\section*{Finite-time uncertainty relation from the Cram\'er--Rao inequality}

\subsection*{Premises and conventions}

I consider one overdamped particle on a ring of circumference $L$, in contact with a bath at temperature $T$. It feels a smooth periodic potential $V(x)$ and a constant tangential force $f>0$, so the total force is $F(x)=f-V'(x)$, where a prime denotes $\partial_x$. The mobility $\mu$ is constant, and the diffusion coefficient obeys the Einstein relation $D=\mu k_BT$. The position follows the Langevin equation
\begin{equation}
dx_s=A(x_s)\,ds+\sqrt{2D}\,dW_s,\qquad A=\mu F,
\label{langevin}
\end{equation}
where $W_s$ is a standard Wiener process independent of the starting point $x_0$. Stochastic integrals are It\^o integrals unless a circle marks them as Stratonovich integrals. The increments $dx_s$ are those of the unwrapped coordinate, so a full turn in the direction of $f$ adds $L$.

I draw $x_0$ from the stationary density $\rho(x)$ and observe the particle during $0\le s\le t$, with any $t>0$. Brackets $\langle\cdot\rangle$ denote the average over starting points and noise, and $\langle h\rangle_\rho=\int_0^L h\rho\,dx$ is the stationary average of a function of position. Entropies are measured in units of $k_B$.

By a current I mean a functional of the path of the form
\begin{equation}
J_t=\int_0^t w(x_s)\circ dx_s,
\label{current}
\end{equation}
with a smooth periodic weight $w$ that does not depend on time. The choice $w=1$ gives the displacement $X_t$. I want a lower bound on $\mathrm{Var}(J_t)/\langle J_t\rangle^2$ in terms of the mean entropy $\Sigma_t$ produced during the same window.

\subsection*{The stationary state}

The density $p(x,s)$ of the process \eqref{langevin} obeys the Fokker--Planck equation
\begin{equation}
\partial_s p=\mathcal{L}p,\qquad \mathcal{L}p=-\left(Ap-Dp'\right)'.
\label{fp}
\end{equation}
A density is therefore stationary when its flux
\begin{equation}
j=A\rho-D\rho'
\label{flux}
\end{equation}
does not depend on $x$. With the tilted potential $U(x)=V(x)-fx$, defined on the whole line, I construct such a density as
\begin{equation}
\rho(x)=\frac{1}{Z}\,e^{-U(x)/k_BT}\int_x^{x+L}e^{U(z)/k_BT}\,dz,
\label{rho}
\end{equation}
where $Z$ normalises $\rho$ on the ring. Since $U(x+L)=U(x)-fL$, a shift of $x$ by $L$ multiplies the two factors by reciprocal constants, so $\rho$ is periodic. Differentiation gives $\rho'=F\rho/k_BT-(1-e^{-fL/k_BT})/Z$, and insertion into \eqref{flux} yields
\begin{equation}
j=\frac{D}{Z}\left(1-e^{-fL/k_BT}\right)>0 .
\label{jvalue}
\end{equation}
The density \eqref{rho} is smooth and strictly positive on a compact ring. Hence the local mean velocity
\begin{equation}
v(x)=\frac{j}{\rho(x)}=A(x)-D\,\frac{\rho'(x)}{\rho(x)}
\label{v}
\end{equation}
is smooth, periodic and bounded.

\subsection*{Mean currents and entropy production}

To average \eqref{current} I convert it to It\^o form. The Stratonovich rule evaluates $w$ at the midpoint of a step, which adds $\tfrac12 w'(dx_s)^2=Dw'\,ds$. Thus
\begin{equation}
J_t=\int_0^t\left(wA+Dw'\right)(x_s)\,ds+\sqrt{2D}\int_0^t w(x_s)\,dW_s .
\label{ito}
\end{equation}
The It\^o integral has zero mean because its integrand is bounded. Its variance is finite by the It\^o isometry, and the first integral is bounded, so $J_t$ has a finite variance. Each $x_s$ has the density $\rho$, and an integration by parts on the ring leaves no boundary term. Therefore
\begin{equation}
\langle J_t\rangle=t\int_0^L w\left(A\rho-D\rho'\right)dx
=t\,j\int_0^L w\,dx=t\,\langle wv\rangle_\rho .
\label{mean}
\end{equation}
Every mean current is proportional to the one number $j$. In particular $\langle X_t\rangle=ut$, with the mean velocity $u=jL=\langle A\rangle_\rho$.

I take the heat given to the bath along a path to be $\int_0^t F\circ dx_s$, and the entropy of the particle to be $-\ln\rho(x_s)$ up to a constant. The Stratonovich integral obeys the ordinary chain rule, so the entropy of the particle changes by $-\int_0^t(\rho'/\rho)\circ dx_s$. Adding the entropy gained by the bath and using \eqref{v}, I find the total entropy produced along the path:
\begin{equation}
\sigma_t=\int_0^t\left(\frac{F}{k_BT}-\frac{\rho'}{\rho}\right)\circ dx_s
=\frac1D\int_0^t v(x_s)\circ dx_s .
\end{equation}
This is itself a current, with weight $v/D$. By \eqref{mean} its mean is
\begin{equation}
\Sigma_t=\langle\sigma_t\rangle=\frac{t}{D}\,\langle v^2\rangle_\rho
=t\int_0^L\frac{j^2}{D\rho}\,dx .
\label{sigma}
\end{equation}
For a second form I integrate \eqref{v} around the ring. The terms with $V'$ and $\rho'/\rho$ are derivatives of periodic functions and drop out, which leaves $\int_0^L v\,dx=\mu fL$. Then
\begin{equation}
\Sigma_t=\frac{tj}{D}\,\mu fL=\frac{f\,u\,t}{k_BT},
\label{work}
\end{equation}
the mean work of the driving force divided by $k_BT$.

\subsection*{Path probabilities under a change of drift}

I now embed the process in a family with drift
\begin{equation}
A_\theta(x)=A(x)+\theta\,y(x),
\label{family}
\end{equation}
where $\theta$ is a real dimensionless parameter and $y$ is a smooth periodic velocity field that does not vanish identically. All members have the same $D$ and start from the same density $\rho$. I write $\langle\cdot\rangle_\theta$ for their averages; brackets without an index refer to $\theta=0$.

To obtain the form of the likelihood ratio I divide the window into steps of length $\Delta$. In the Euler scheme a step from $x$ has an increment $\xi$ with the Gaussian density
\begin{equation}
p_\theta(\xi\,|\,x)=\frac{1}{\sqrt{4\pi D\Delta}}
\exp\left[-\frac{\left(\xi-A_\theta(x)\Delta\right)^2}{4D\Delta}\right].
\end{equation}
The prefactor does not contain $\theta$. Expanding the square gives
\begin{equation}
\ln\frac{p_\theta(\xi\,|\,x)}{p_0(\xi\,|\,x)}
=\frac{\theta\,y\,(\xi-A\Delta)}{2D}-\frac{\theta^2y^2\Delta}{4D},
\label{step}
\end{equation}
with $y$ and $A$ evaluated at the start of the step. By the Markov property the probability of a discrete path is $\rho(x_0)$ times the product of the step densities. The factor $\rho(x_0)$ cancels in the ratio, so the logarithm of the ratio is the sum of the terms \eqref{step}.

Girsanov's theorem applies because $y$ is bounded and the noise strength is unchanged. It states that the continuum form of this sum gives the density of the perturbed path measure with respect to the unperturbed one:
\begin{equation}
\Lambda_\theta=\exp\left(\theta S_t-\tfrac12\theta^2K_t\right),
\label{girsanov}
\end{equation}
where
\begin{equation}
S_t=\frac{1}{2D}\int_0^t y(x_s)\left[dx_s-A(x_s)\,ds\right],\qquad
K_t=\frac{1}{2D}\int_0^t y(x_s)^2\,ds .
\end{equation}
Consequently $\langle O\rangle_\theta=\langle O\Lambda_\theta\rangle$ for a path functional $O$ of finite variance, and $\langle\Lambda_\theta\rangle=1$.

The derivative $\partial_\theta\ln\Lambda_\theta$ at $\theta=0$ is called the score, and here it equals $S_t$. On unperturbed paths \eqref{langevin} turns it into an It\^o integral,
\begin{equation}
S_t=\frac{1}{\sqrt{2D}}\int_0^t y(x_s)\,dW_s ,
\label{score}
\end{equation}
so $\langle S_t\rangle=0$. The Fisher information of the path is defined as the mean square of the score. The It\^o isometry and the stationarity of the unperturbed process give
\begin{equation}
\mathcal{I}_t=\langle S_t^2\rangle
=\frac{1}{2D}\int_0^t\langle y(x_s)^2\rangle\,ds
=\frac{t}{2D}\,\langle y^2\rangle_\rho .
\label{fisher}
\end{equation}

\subsection*{The response inequality}

Let $O$ be a path functional of finite variance that has no explicit dependence on $\theta$. I define its response as $\chi=\partial_\theta\langle O\rangle_\theta$ at $\theta=0$, and I first check that the derivative may be taken inside $\langle O\Lambda_\theta\rangle$.

The quantity $K_t$ is bounded by the constant $K_*=t\max y^2/2D$. From $\langle\Lambda_\theta\rangle=1$ it follows that $\langle e^{\theta S_t}\rangle\le e^{\theta^2K_*/2}$ for every real $\theta$, so all exponential moments of $S_t$ are finite. For $|\theta|\le1$,
\begin{equation}
|\partial_\theta\Lambda_\theta|=|S_t-\theta K_t|\,\Lambda_\theta
\le\left(|S_t|+K_*\right)e^{|S_t|}.
\end{equation}
The right side is square integrable, so its product with $|O|$ is integrable. Dominated convergence then permits the exchange, and
\begin{equation}
\chi=\langle O\,S_t\rangle=\left\langle\left(O-\langle O\rangle\right)S_t\right\rangle ,
\label{cov}
\end{equation}
where the second equality uses $\langle S_t\rangle=0$. The response is the covariance of the observable with the score.

For any real $\lambda$, equations \eqref{fisher} and \eqref{cov} give
\begin{equation}
\left\langle\left(O-\langle O\rangle-\lambda S_t\right)^2\right\rangle
=\mathrm{Var}(O)-2\lambda\chi+\lambda^2\mathcal{I}_t .
\label{square}
\end{equation}
The right side is smallest at $\lambda=\chi/\mathcal{I}_t$, where it equals $\mathrm{Var}(O)-\chi^2/\mathcal{I}_t$. The left side is a mean square and cannot be negative. This proves the Cram\'er--Rao inequality in the form of a response inequality,
\begin{equation}
\left(\partial_\theta\langle O\rangle_\theta\big|_{\theta=0}\right)^2
\le\mathrm{Var}(O)\;\mathcal{I}_t .
\label{cr}
\end{equation}
By \eqref{square}, equality holds if and only if $O-\langle O\rangle=(\chi/\mathcal{I}_t)S_t$ almost surely.

\subsection*{The perturbation that rescales every current}

The field $y$ is still free. I choose it so that the perturbed process remains stationary with the same density, because \eqref{mean} can then be applied to it over the whole window. The flux carried by $\rho$ under the drift \eqref{family} is
\begin{equation}
A_\theta\rho-D\rho'=j+\theta\,y\rho .
\end{equation}
For $\theta\neq0$ this is independent of $x$ if and only if $y\rho$ is constant. Hence $y$ must be proportional to $1/\rho$. A constant factor in $y$ multiplies both sides of \eqref{cr} by its square, so I lose nothing by setting
\begin{equation}
y=v=\frac{j}{\rho},\qquad A_\theta\rho-D\rho'=(1+\theta)\,j .
\label{choice}
\end{equation}
With this choice $\rho$ is a time-independent solution of the perturbed Fokker--Planck equation, and it matches the initial condition. The initial-value problem of a parabolic equation with smooth coefficients on the ring has a unique solution. The perturbed process therefore has the density $\rho$ at every time and for every $\theta$, with no transient.

I keep the weight $w$ fixed as $\theta$ varies. The It\^o correction in \eqref{ito} is unchanged, since $D$ is unchanged. The steps that led to \eqref{mean} then hold with $A_\theta$ in place of $A$ and give
\begin{equation}
\langle J_t\rangle_\theta=(1+\theta)\,\langle J_t\rangle,\qquad
\partial_\theta\langle J_t\rangle_\theta=\langle J_t\rangle .
\label{scaling}
\end{equation}
The response of each current is its own unperturbed mean. For the Fisher information I put $y=v$ in \eqref{fisher} and compare with \eqref{sigma}:
\begin{equation}
\mathcal{I}_t=\frac{t}{2D}\,\langle v^2\rangle_\rho=\frac{\Sigma_t}{2}.
\label{half}
\end{equation}
Inserting \eqref{scaling} and \eqref{half} into \eqref{cr} with $O=J_t$ yields $\langle J_t\rangle^2\le\mathrm{Var}(J_t)\,\Sigma_t/2$. For a current with nonzero mean, that is for $\int_0^L w\,dx\ne0$, this is the finite-time uncertainty relation
\begin{equation}
\boxed{\;\frac{\mathrm{Var}(J_t)}{\langle J_t\rangle^2}\ge\frac{2}{\Sigma_t}
\qquad\text{for every } t>0 .\;}
\label{tur}
\end{equation}
It rests on overdamped dynamics with constant $D=\mu k_BT$, smooth time-independent forces, a stationary initial density and a current of the form \eqref{current}. No step required a small force or a long window. All quantities in \eqref{tur} belong to the unperturbed process.

Read in one direction, \eqref{tur} says that a relative standard deviation $\varepsilon$ of a current requires $\Sigma_t\ge2/\varepsilon^2$. Read in the other, it says that the mean and variance of a current give the lower estimate $2\langle J_t\rangle^2/\mathrm{Var}(J_t)$ of the entropy production. I measure the distance from the bound by
\begin{equation}
Q_t=\frac{\mathrm{Var}(J_t)\,\Sigma_t}{\langle J_t\rangle^2}\ge2 ,
\end{equation}
so that this estimate recovers the fraction $2/Q_t$ of $\Sigma_t$.

\subsection*{When the bound is reached}

For a flat potential the displacement is $X_t=\mu ft+\sqrt{2D}\,W_t$. Its mean is $\mu ft$, its variance is $2Dt$, and \eqref{work} gives $\Sigma_t=\mu f^2t/k_BT$. Hence $Q_t=2$ for all $t$, and the constant in \eqref{tur} cannot be raised.

Conversely, suppose that $Q_t=2$ for some current at some $t>0$. The equality condition of \eqref{cr} gives $J_t-\langle J_t\rangle=\lambda S_t$ with $\lambda\ne0$. Let $h=wA+Dw'$ and $\delta h=h-\langle h\rangle_\rho$. By \eqref{ito} and \eqref{score},
\begin{equation}
\int_0^t\delta h(x_s)\,ds
+\sqrt{2D}\int_0^t\left(w-\frac{\lambda v}{2D}\right)(x_s)\,dW_s=0 .
\label{equality}
\end{equation}
I average this at fixed $x_0=x$, which removes the It\^o integral. With $P_s\delta h(x)=\langle\delta h(x_s)\,|\,x_0=x\rangle$, the result is $\int_0^tP_s\delta h\,ds=0$ for all $x$. Applying the generator $A\partial_x+D\partial_x^2$, which acts on $P_s\delta h$ as $\partial_s$, I obtain $P_t\delta h=\delta h$.

A diffusion with smooth drift and $D>0$ on a ring has a strictly positive transition density. Thus $P_t\delta h$ lies strictly below the maximum of $\delta h$ unless $\delta h$ is constant. It follows that $\delta h$ is constant, and it vanishes because its mean does. The It\^o isometry applied to the remainder of \eqref{equality} then forces $w=\lambda v/2D$.

From \eqref{v} I have $Dv'=-Dv\rho'/\rho=-v(A-v)$, or
\begin{equation}
vA+Dv'=v^2 .
\end{equation}
So $h=\lambda v^2/2D$, and a constant $h$ means a constant $v$. Then $\rho$ and $A$ are constant, and the periodic potential is flat. For any potential that is not flat, \eqref{tur} is therefore strict at every $t>0$.

The bound can still be approached as $t\to0$. In \eqref{ito} the first integral is of order $t$, while the second has the variance $2Dt\langle w^2\rangle_\rho$. By the Cauchy--Schwarz inequality their covariance is at most of order $t^{3/2}$. With \eqref{mean} and \eqref{sigma} this gives
\begin{equation}
Q_0=\lim_{t\to0}Q_t
=\frac{2\,\langle w^2\rangle_\rho\,\langle v^2\rangle_\rho}{\langle wv\rangle_\rho^2}.
\label{short}
\end{equation}
The limit equals 2 for $w$ proportional to $v$, that is for the entropy current itself. For the displacement, $\langle v\rangle_\rho=u$ and $\langle v^2\rangle_\rho=\mu fu$ give $Q_0=2\mu f/u$.

\subsection*{The variance of the displacement at finite time}

To evaluate $Q_t$ for the displacement I need $\mathrm{Var}(X_t)$. I introduce $m(x,t)=\langle X_t\,\delta(x-x_t)\rangle$, with the periodic delta function. For a smooth periodic test function $\psi$, It\^o's product rule reads
\begin{equation}
d\left[X_t\psi(x_t)\right]=\psi\,dx_t+X_t\,d\psi+2D\psi'\,dt .
\end{equation}
Averaging and integrating by parts, I find $\partial_tm=\mathcal{L}m+A\rho-2D\rho'$. It\^o's formula for $X_t^2$ likewise gives $d\langle X_t^2\rangle/dt=2D+2\int_0^LAm\,dx$.

I remove the mean motion by setting $q=m-ut\rho$, which vanishes at $t=0$ and has zero integral over the ring. Using $\mathcal{L}\rho=0$, the flux \eqref{flux} and $\langle A\rangle_\rho=u$, I arrive at
\begin{align}
\partial_tq&=\mathcal{L}q+b,\qquad b=j-D\rho'-u\rho,
\label{q}\\
\frac{d}{dt}\mathrm{Var}(X_t)&=2D+2\int_0^LAq\,dx .
\label{var}
\end{align}

\subsection*{A colloid in a cosine potential, observed for less than one turn}

I take a model colloid on a ring of radius $R$, so that $L=2\pi R$, with $V=V_0\cos\varphi$ and $\varphi=x/R$. I define
\begin{equation}
\tau=\frac{Dt}{R^2},\qquad a=\frac{V_0}{k_BT},\qquad
g=\frac{fR}{k_BT},\qquad \omega=\frac{uR}{D}.
\end{equation}
In these units the diffusion coefficient is 1, the drift is $g+a\sin\varphi$, and
\begin{equation}
\langle X_t\rangle=R\,\omega\tau,\qquad \Sigma_t=g\,\omega\tau .
\label{scaled}
\end{equation}
To normalise \eqref{rho} I use $\cos(\varphi+z)-\cos\varphi=-2\sin(z/2)\sin(\varphi+z/2)$. The integral over $\varphi$ then produces the modified Bessel function $I_0$, and \eqref{jvalue} becomes
\begin{equation}
\omega=\frac{1-e^{-2\pi g}}{\displaystyle\int_0^{2\pi}e^{-gz}\,I_0\!\left(2a\sin\frac z2\right)dz}.
\label{omega}
\end{equation}

For the variance I expand each real periodic function as $k(\varphi)=(2\pi)^{-1}\sum_nk_ne^{in\varphi}$, with $k_{-n}=k_n^*$. Multiplication by $\sin\varphi$ maps $k_n$ to $(k_{n-1}-k_{n+1})/2i$, so
\begin{align}
(\mathcal{L}k)_n&=-(n^2+ing)\,k_n-\frac{an}{2}\left(k_{n-1}-k_{n+1}\right),
\label{modes}\\
\int_0^{2\pi}(g+a\sin\varphi)\,k\,d\varphi&=g\,k_0-a\,\mathrm{Im}\,k_1 .
\end{align}
Once $k_0$ is given, the modes with $n\ge1$ form a closed system. I truncate it at $n=N$ and call $M$ the tridiagonal matrix that \eqref{modes} defines on $k_1,\dots,k_N$ when $k_0=0$.

The stationary density has coefficients $c_n$ with $c_0=1$, which contributes $-a/2$ to the first row. With $e_1$ the first unit vector, stationarity and the definition of $b$ in \eqref{q} give
\begin{equation}
c=\frac a2\,M^{-1}e_1,\qquad \omega=g-a\,\mathrm{Im}\,c_1,\qquad
b_n=-(\omega+in)\,c_n .
\label{c}
\end{equation}
Since $q_0=0$, the solution of \eqref{q} is $q=M^{-1}(e^{M\tau}-1)b$. Inserting it into \eqref{var} and integrating once more over time, I obtain
\begin{equation}
\frac{\mathrm{Var}(X_t)}{R^2}
=2\tau-2a\,\mathrm{Im}\left[M^{-2}\left(e^{M\tau}-1-M\tau\right)b\right]_1 .
\label{varfinal}
\end{equation}

The parameters of the model are all assumed: $R=1.0\,\mu$m, $D=0.20\,\mu\mathrm{m}^2/\mathrm{s}$, $a=2$ and $g=3$. Equation \eqref{omega} gives $\omega=2.39$, so the mean velocity is $u=0.478\,\mu$m/s. The mean displacement reaches one circumference after 13.2 s, and I choose four windows shorter than this.

I use $N=8$. The value of $\omega$ from \eqref{c} then agrees with \eqref{omega} to one part in $10^6$. Raising $N$ to 10 changes the variance in the third window by less than one part in $10^6$. Equations \eqref{scaled} and \eqref{varfinal} give the following values, in which $\langle X_t\rangle/L$ is the mean number of turns.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $\langle X_t\rangle/L$ & $\Sigma_t$ & $\mathrm{Var}(X_t)/\langle X_t\rangle^2$ & $2/\Sigma_t$ & $Q_t$\\
\hline
0.5 & 0.0380 & 0.717 & 3.73 & 2.79 & 2.67\\
2 & 0.152 & 2.87 & 1.10 & 0.698 & 3.15\\
5 & 0.380 & 7.17 & 0.521 & 0.279 & 3.74\\
10 & 0.760 & 14.3 & 0.268 & 0.140 & 3.85\\
\hline
\end{tabular}
\end{center}

In every row the relative variance exceeds $2/\Sigma_t$, as the strict form of \eqref{tur} requires for a potential that is not flat. The short-time limit \eqref{short} is $Q_0=2g/\omega=2.51$.

For the window of 5 s the mean displacement is 2.39 $\mu$m and the variance is 2.97 $\mu\mathrm{m}^2$. The Fisher information is $\mathcal{I}_t=\Sigma_t/2=3.58$. The squared response on the left of \eqref{cr} is thus 5.70 $\mu\mathrm{m}^2$, against 10.7 $\mu\mathrm{m}^2$ on the right. From the mean and variance of the displacement I infer $\Sigma_t\ge3.84$, where the model's value is 7.17.

The fraction of the entropy production recovered in this way is 0.75 for the shortest window and 0.52 for the longest. In this model the window in which the colloid covers on average 0.038 of a turn therefore gives a tighter estimate of the entropy production rate than the one in which it covers 0.76 of a turn.

How close to the bound can a shorter window bring the displacement? I plot $Q_t$ from \eqref{scaled} and \eqref{varfinal} against $t$ for the amplitude $a=2$ used above and for $a=1$ and $a=3$, with $g=3$, $R=1.0\,\mu$m and $D=0.20\,\mu\mathrm{m}^2/\mathrm{s}$ held fixed. As the window shrinks, each curve levels off above 2 at its own limit $Q_0=2g/\omega$, which is 2.51 for $a=2$ and lies closer to the bound the weaker the potential is.

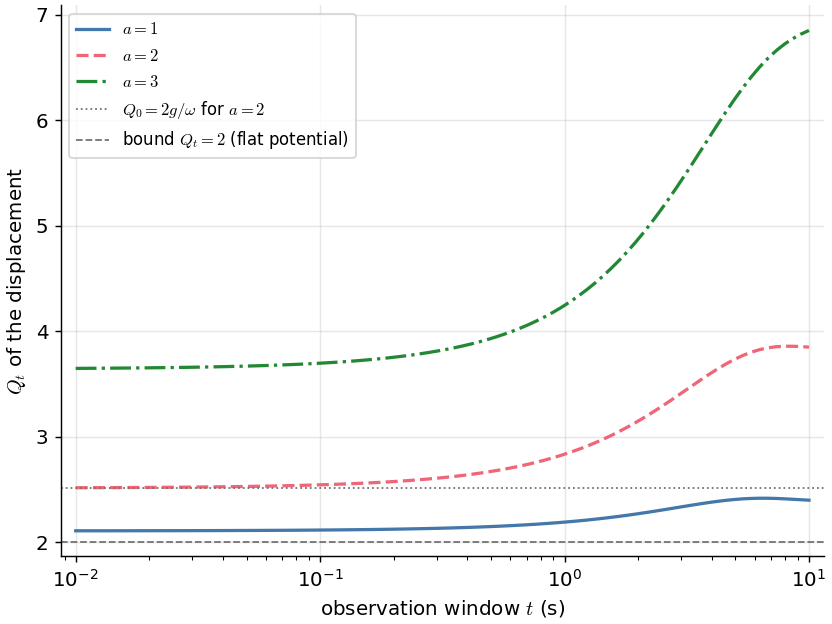

